Self-acidification in the stripping of an unbuffered ammonium salt

A stripping gas removes ammonia from a scrubber liquor as the neutral molecule NH₃. When the ammonia is stored as ammonium ion, each ion that gives up its NH₃ leaves a proton behind. In an unbuffered liquor these protons accumulate and lower the concentration of free ammonia, on which the stripping depends. The derivation below turns this feedback into a closed relation between acidity and time. It shows that, while little of the ammonium has been lost, the amount removed passes from growth in proportion to the time t to growth as √t.

1. Premises and conventions

All concentrations are amounts per volume of liquid. The symbols are

A = concentration of the salt as made up
a = concentration of NH₄⁺
n = concentration of free, dissolved NH₃
h = concentration of H⁺
w = concentration of OH⁻
x = ammonia removed since t = 0, per volume of liquid

The total ammonia still in the liquid is a + n, so x = A − a − n. The pH is taken on the concentration scale, pH = −log₁₀[h/(1 mol/L)], and pKa is defined from Ka in the same way.

P1. The liquid is a well-mixed batch of constant volume and temperature; evaporated water is replaced. At t = 0 it consists of water and the salt NH₄X. It contains no buffer, and no acid, base or further ammonia is fed to it.

P2. The salt is fully dissociated and HX is a strong acid. The anion X⁻ binds no protons and stays in the liquid, so its concentration is A at all times.

P3. The equilibria NH₄⁺ ⇌ NH₃ + H⁺ and H₂O ⇌ H⁺ + OH⁻ hold at each instant:

Ka = h n/a,   Kw = h w.   (1)

Ka and Kw are concentration constants. They include the activity coefficients, are adjusted to the temperature and ionic strength of the liquor, and are taken as fixed during the run.

P4. Ammonia leaves as free NH₃, at a rate proportional to n, and the ions stay in the liquid:

dx/dt = k n.   (2)

The constant k is the stripping rate of free ammonia and has the dimension of inverse time.

One arrangement that satisfies P4 is a tank of liquid volume V swept by an ammonia-free gas, which leaves at the volume flow Q in equilibrium with the liquid. Let H be the dimensionless Henry constant, defined as the gas concentration of NH₃ divided by its free concentration in the liquid. The gas then carries away Q H n moles per unit time. Setting this equal to V dx/dt gives

k = Q H/V.   (3)

2. The balances tie the removal to the acidity

The liquid is electrically neutral. Its cations are NH₄⁺ and H⁺, and its anions are X⁻ and OH⁻, so

a + h = A + w.   (4)

The ionic strength, which for singly charged ions is half the sum of their concentrations, is therefore (a + h + A + w)/2 = A + w. Stripping exchanges one singly charged cation for another, and for w ≪ A the constants of P3 are those for ionic strength A throughout the run.

Equation (4) gives A − a = h − w. Inserting this into x = A − a − n yields

x = h − w − n.   (5)

This is the proton balance of the process. The net acid h − w equals the NH₃ that ammonium has released, of which n is still dissolved and x has gone with the gas.

Equations (1) and (4) express both ammonia species through h:

a = A − h + Kw/h,   n = Ka a/h = Ka A/h − Ka + Ka Kw/h².   (6)

Substitution into (5) does the same for the removal:

x = h + Ka − (Ka A + Kw)/h − Ka Kw/h².   (7)

Its derivative,

dx/dh = 1 + (Ka A + Kw)/h² + 2 Ka Kw/h³,

is positive for every positive h. Each value of x thus belongs to one value of h, and removing ammonia raises h. By the chain rule, (2) becomes (dx/dh)(dh/dt) = k n. The time needed to reach a given acidity is then

t = ∫ (dx/dh) dh/(k n),   (8)

with n from (6) and x from (7). The integral runs from the value of h at which x = 0 to the value reached. Equation (8) rests on P1 to P4 with no further approximation, and it serves below as the check on the simpler law.

3. Two simplifications and the starting point

The law sought holds under two further conditions.

S1. Little ammonium has been lost: h ≪ A.

S2. Hydroxide is small beside the other two terms on the right of (5): w ≪ h and w ≪ n.

The ammonium deficit is A − a = h − w. Under S1 and S2 it is small beside A, so a may be replaced by A in the equilibrium (1):

n = Ka A/h.   (9)

The ammonium acts as a reservoir of fixed size, and the product h n is constant. Dropping w from (5) and inserting (9) gives

x = h − Ka A/h.   (10)

At t = 0 nothing has been removed. Setting x = 0 in (10) gives h² = Ka A, so the starting acidity is

h₀ = √(Ka A).   (11)

By (9) the starting concentration of free ammonia is also h₀, since each dissociation of NH₄⁺ makes one H⁺ and one NH₃.

The two conditions can now be stated through the dimensionless numbers

ε = h₀/A = √(Ka/A),   δ = Kw/(Ka A).

S1 holds at the start if ε ≪ 1; the limit it places on the duration of the run follows in section 5. For S2, equations (1) and (9) give w/n = δ and w/h = δ (h₀/h)². Because h rises from h₀, the second ratio does not exceed δ. The single condition δ ≪ 1 therefore secures S2 for as long as S1 holds.

4. The rate equation and its integral

Inserting (9) into the stripping law (2) gives

dx/dt = k Ka A/h.

The stripping rate is inversely proportional to the acidity that the stripping itself produces. A second expression for the same rate follows from differentiating (10):

dx/dt = (1 + Ka A/h²) dh/dt.

The first term in the bracket stands for NH₃ newly released by ammonium, and the second for the fall in the stock of dissolved NH₃. At h = h₀ the two are equal. For h ≫ h₀ the first dominates, and each molecule removed adds one proton to the liquid.

Equate the two expressions and multiply by h. The variables separate:

(h + Ka A/h) dh = k Ka A dt.   (12)

Integrate the left side from h₀ to h and the right side from 0 to t. The term h gives (h² − h₀²)/2, and the term Ka A/h gives Ka A ln(h/h₀). The result is the self-acidification law:

(h² − h₀²)/2 + Ka A ln(h/h₀) = k Ka A t.   (13)

Together, (13) and (10) give the removal as a function of time, with h as the parameter.

To bring the law to a form free of parameters, define

u = h/h₀,   τ = k t,   ξ = x/h₀.

Dividing (13) by h₀² = Ka A and (10) by h₀ gives

(u² − 1)/2 + ln u = τ,   ξ = u − 1/u.   (14)

Salt concentration and acid constant set the concentration scale h₀, and the stripping rate sets the time scale 1/k. The left side of the first equation is zero at u = 1 and rises steadily without bound, so each τ ≥ 0 has one solution u ≥ 1.

This solution can be written explicitly. Doubling the first equation gives u² + ln u² = 1 + 2τ, and exponentiating gives u² exp(u²) = exp(1 + 2τ). The Lambert function W is defined for positive z as the positive solution of W exp(W) = z. Hence

u = √W(z),   z = exp(1 + 2τ).   (15)

The reverse question, the time needed for a prescribed removal x, needs no special function. Equation (10) is the quadratic h² − x h − h₀² = 0, whose positive root is

h = x/2 + √(x²/4 + h₀²).   (16)

Inserting this h into (13) gives the time.

5. Early and late times

In the scaled variables, the rate equation (12) and the stripping law read

du/dτ = u/(1 + u²),   dξ/dτ = 1/u.

At the start u = 1 and du/dτ = 1/2. To first order in τ, therefore, u = 1 + τ/2 and 1/u = 1 − τ/2. Integrating the second rate equation gives ξ = τ − τ²/4 + …, or

x = k h₀ t (1 − k t/4 + …)   for k t ≪ 1.   (17)

The removal begins at the rate k h₀ set by the free ammonia initially present. The second term is the first effect of the acidification.

For late times, square the second equation of (14) to get ξ² = u² − 2 + 1/u². The first equation gives u² = 1 + 2τ − 2 ln u. Combining them,

ξ² = 2τ − (1 + 2 ln u − 1/u²).

The bracket can be bounded on both sides. It is not negative, because u ≥ 1 makes ln u ≥ 0 and 1/u² ≤ 1. Also, ln u ≥ 0 implies u² ≤ 1 + 2τ, so that 2 ln u ≤ ln(1 + 2τ) and the bracket is smaller than 1 + ln(1 + 2τ). Dividing by 2τ, and noting that ξ²/(2τ) = x²/(2 k Ka A t), we obtain

1 − [1 + ln(1 + 2τ)]/(2τ) ≤ x²/(2 k Ka A t) ≤ 1.   (18)

The logarithm grows more slowly than τ, so the lower bound tends to 1 as τ increases. The removal thus approaches, from below, the square-root law

x ≈ √(2 k Ka A t).   (19)

The early line ξ = τ and the late curve ξ = √(2τ) cross at τ = 2, which places the change of regime at t = 2/k.

The passage from growth as t to growth as √t is shown in the figure, which plots ξ against τ from (14) on logarithmic axes, together with the two limiting laws; in these variables one curve serves for all A, Ka and k, as long as S1 and S2 hold. The removal leaves the early line, of slope 1, and approaches the square-root law, of slope 1/2, staying below both. The change is gradual: at τ = 2, where both limits give ξ = 2, the full curve has reached only ξ = 1.4.

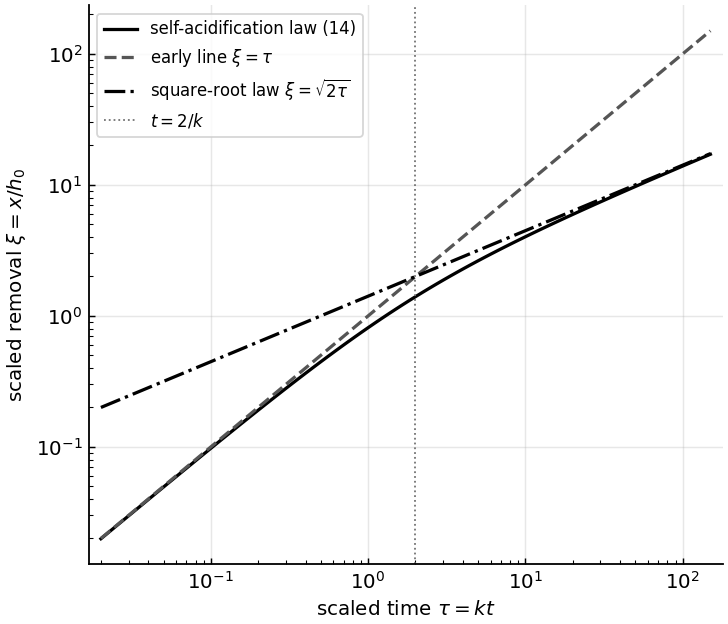

The run must also be short enough for S1. The inequality u² ≤ 1 + 2τ is the same as (h/A)² ≤ (Ka/A)(1 + 2 k t). With ε ≪ 1 and δ ≪ 1, the law (13) therefore holds for k t ≪ A/(2 Ka), and its square-root form holds in the window

1 ≪ k t ≪ A/(2 Ka).

Three consequences follow within this window. First, x = h (1 − 1/u²) and u is large, so h ≈ x grows as √t and the pH falls by half a unit for each tenfold increase of time. Second, the free ammonia n ≈ √[Ka A/(2 k t)] falls as 1/√t, and by Henry's law so does the ammonia concentration in the exit gas. A falling reading at the gas outlet is thus compatible with a liquid that still holds nearly all its ammonium. Third, (3) gives k t = H Q t/V, so the removal is proportional to the square root of the total gas volume Q t. Doubling the removal takes four times as much gas, whether it is supplied by a higher flow or by a longer run.

6. The correction for ammonium depletion

The error made by S1 can be found by dropping that condition and keeping S2. Equations (4), (1) and (5) then give

a = A − h,   n = Ka (A − h)/h,   x = h + Ka − Ka A/h.

The starting acidity, now called h₁, is the positive root of x = 0:

h₁ = −Ka/2 + √(Ka²/4 + Ka A).

The derivative dx/dh is again 1 + Ka A/h², so the stripping law separates as

k Ka dt = (h² + Ka A) dh/[h (A − h)].

The factor multiplying dh splits into partial fractions, as multiplication by h (A − h) confirms:

(h² + Ka A)/[h (A − h)] = −1 + Ka/h + (A + Ka)/(A − h).

Integrating term by term from h₁ to h gives

k Ka t = −(h − h₁) + Ka ln(h/h₁) + (A + Ka) ln[(A − h₁)/(A − h)].   (20)

Now divide by A and let Ka/A tend to zero at a fixed removed fraction f = x/A. In this limit h/A tends to f, while h₁/A and (Ka/A) ln(h/h₁) tend to zero. What remains is

k Ka t/A = −f − ln(1 − f) = f²/2 + f³/3 + …   (21)

The first term of the series is the square-root law (19), solved for t. The ratio of the second term to the first is 2f/3. To leading order, depletion of the ammonium therefore lengthens the time needed for a removed fraction f by the relative amount 2f/3.

7. Stripping with the pH held fixed

The delay caused by the acidification is found by comparison with the same batch at constant h. For this section, change P1 so that a strong base is dosed, with no change of volume, to hold h at a chosen value h*. Its singly charged cation stays in the liquid at the concentration B.

From (1) and a + n = A − x, the free ammonia is n = (A − x) Ka/(Ka + h*). Equation (2) then describes a first-order decay of A − x with the rate constant k Ka/(Ka + h*), and the time to reach the removed fraction f is

t = −(1 + h*/Ka) ln(1 − f)/k.   (22)

The charge balance becomes B + a + h* = A + w. Eliminating A − a as in section 2 gives the base required:

B = x + n + w − h*.   (23)

Take h* = h₀, so that the base does no more than keep the starting pH. For f ≪ 1 and ε ≪ 1, equation (22) reduces to t ≈ x/(k h₀). The square-root law requires t ≈ x²/(2 k h₀²) for the same removal. For h₀ ≪ x ≪ A, self-acidification thus lengthens the stripping time by the factor x/(2 h₀).

8. Numerical illustration

Consider a model scrubber liquor of ammonium chloride with A = 1 mol/L at 50 °C, taken to obey P1 to P4. For the constants adjusted to this temperature and ionic strength, assume the round values Ka = 3 × 10⁻⁹ mol/L, Kw = 5 × 10⁻¹⁴ (mol/L)² and H = 0.002. Assume also a liquid volume V = 1 m³ and a gas flow Q = 100 m³ per hour. These are parameters of the model, and the results below are the model's.

Equation (3) gives k = 0.20 per hour, so the change of regime lies at 2/k = 10 hours. Equation (11) gives h₀ = 0.0548 mmol/L, a starting pH of 4.26. The two small parameters are ε = 5.48 × 10⁻⁵ and δ = 1.67 × 10⁻⁵, so S1 holds at the start and S2 is satisfied. The upper end of the window for k t is A/(2 Ka) = 1.7 × 10⁸.

In the table, h comes from (15), n from (9) and x from (10). The last column is the square-root law (19). Concentrations are in mmol/L.

t (hours) | k t | pH | n | x | √(2 k Ka A t)
1 | 0.2 | 4.22 | 0.0498 | 0.0104 | 0.0346
5 | 1.0 | 4.09 | 0.0369 | 0.0445 | 0.0775
24 | 4.8 | 3.80 | 0.0188 | 0.141 | 0.170
168 | 33.6 | 3.36 | 0.00684 | 0.431 | 0.449
720 | 144.0 | 3.04 | 0.00325 | 0.919 | 0.930

The square-root law lies above x in each row, as (18) requires. Its excess is 74 % after 5 hours and 1.2 % after 720 hours. By the last row the free ammonia, and with it the ammonia in the exit gas, has fallen by a factor of 16.8. Yet the batch has lost no more than 0.092 % of its ammonia, and h/A = 9.2 × 10⁻⁴ still satisfies S1.

Now prescribe a removal of x = 1 mmol/L, which is the fraction f = 0.1 % of the inventory. Equation (16) gives h = 1.003 mmol/L, or pH 3.00, and the self-acidification law (13) gives a time of 850.4 hours. The square-root law gives 833.3 hours. Numerical integration of (8), which keeps both the hydroxide and the depletion of ammonium, gives 850.9 hours. This exceeds the result of (13) by 0.066 %, close to the estimate 2f/3 = 0.067 % of section 6.

With base dosed to hold the starting pH, (22) gives 91.3 hours for the same removal, and (23) gives a base consumption of 1.00 mmol/L. With the pH held at pKa = 8.52, where half of the remaining ammonia is free, the time is 36 seconds and the base required is 0.50 mol/L. Compared with the batch held at its starting pH, the batch left to acidify itself takes 9.3 times as long, close to the factor x/(2 h₀) = 9.1 derived in section 7.